# Choosing the exchange fraction for lithium

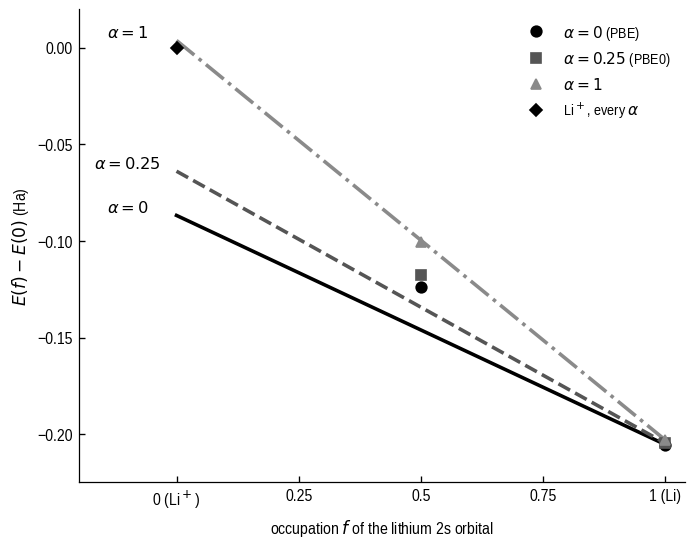

Hi Tomasz,

You asked whether to leave the hybrid at PBE0 or change the exchange fraction, given that you want the highest occupied level of the lithium atom to match its ionization energy. Change it: use $\alpha = 0.96$. The figure shows where that number comes from, and you can repeat the procedure for your other atoms.

**What is drawn**

Here $\alpha$ is the fraction of Hartree-Fock exchange. The rest of the exchange is PBE, and PBE correlation stays at full strength throughout. The horizontal axis fills the 2s orbital from empty (Li⁺) to full (Li). Energies are counted from the ion, separately for each $\alpha$, which is why one diamond serves all three functionals.

The lines are not fits to the markers. Each starts from the neutral atom at the right and runs left with a slope equal to the 2s eigenvalue $\varepsilon$ of that atom. By Janak's theorem, this eigenvalue is the derivative of the energy with respect to the occupation, so each line is the tangent at $f=1$.

Now follow the lines to the left edge. With the ionization energy $I = E(\mathrm{Li^+}) - E(\mathrm{Li})$, a line arrives there at height

$$-(I+\varepsilon).$$

If it hits the diamond, then $-\varepsilon = I$, which is your condition. The vertical miss is the error you want to remove. Read off where the dashed line arrives and multiply by 27.2 eV/Ha: that is how far the PBE0 level is from PBE0's own ionization energy. I doubt you can live with it.

**What the setting does**

Semilocal exchange removes only part of the repulsion between the fractional 2s electron and itself. As the orbital fills, its level is pushed up, so the tangent at the full atom is too shallow. Hartree-Fock exchange removes this self-repulsion exactly, and mixing it in steepens the line.

The solid line arrives at about −0.087 Ha and the dash-dotted one at about +0.004 Ha. The miss changes sign, so the right fraction lies between 0 and 1. If the arrival height moves in proportion to $\alpha$,

$$\alpha \approx \frac{0.087}{0.087+0.004} \approx 0.96.$$

The dashed line tests that assumption. At $\alpha=0.25$ it should have climbed a quarter of the way from the solid arrival point to the dash-dotted one. Check it along the left edge; it has. Reading the small overshoot wrong by 0.001 Ha would shift the answer by only about 0.01, and solving the condition with self-consistent calculations also gives 0.96.

**What the setting leaves alone**

Look at the right edge, where the three markers almost coincide. Their depth below zero is $I$, and it changes by only about 0.002 Ha over the whole range of $\alpha$. The tuning swings the line about a nearly fixed point.

So a perfect match between $-\varepsilon$ and $I$ tells you that the functional agrees with itself, not that its $I$ is accurate. At the tuned fraction both are 5.53 eV, while the measured value is roughly 5.4 eV. If you only needed the ionization energy, you could take the energy difference from any of these functionals and skip the tuning.

**Recipe for the next atom**

1. Run the neutral atom and the cation at $\alpha=0$ and at $\alpha=1$.
2. For each $\alpha$, compute $I+\varepsilon$, with $\varepsilon$ taken from the neutral atom.
3. If the two values differ in sign, interpolate linearly to zero.
4. Run both species again at that fraction, and interpolate once more if the remaining miss matters to you.

No fractional occupations are needed. The markers at $f=0.5$ belong to a different criterion, which asks the half-filled energy to lie on the straight line from the diamond to the neutral atom, as it would for the exact functional. Lay a ruler between those two ends: the black circle falls clearly below it, while the triangle is too close for the plot to settle the matter. Solving that condition numerically gives $\alpha=0.94$. The two answers differ because the curvature varies along the filling, and a single fraction can't cancel it everywhere. Since you care about the level of the neutral atom, stay with the tangent.

**Two cautions about the 0.96**

The missing 4% is mostly a correction for PBE correlation, which bends the energy the opposite way from the leftover self-repulsion. With correlation removed from the whole family, the same condition gives 0.9996. If you change the correlation functional, tune again.

The number also belongs to this one electron. For the step from Li²⁺ to Li⁺, the same condition gives 0.92. All of this is for isolated, spherical atoms and ions in a Gaussian basis, so please don't carry 0.96 over to a lithium compound without repeating the four steps.

Best,
Nomvula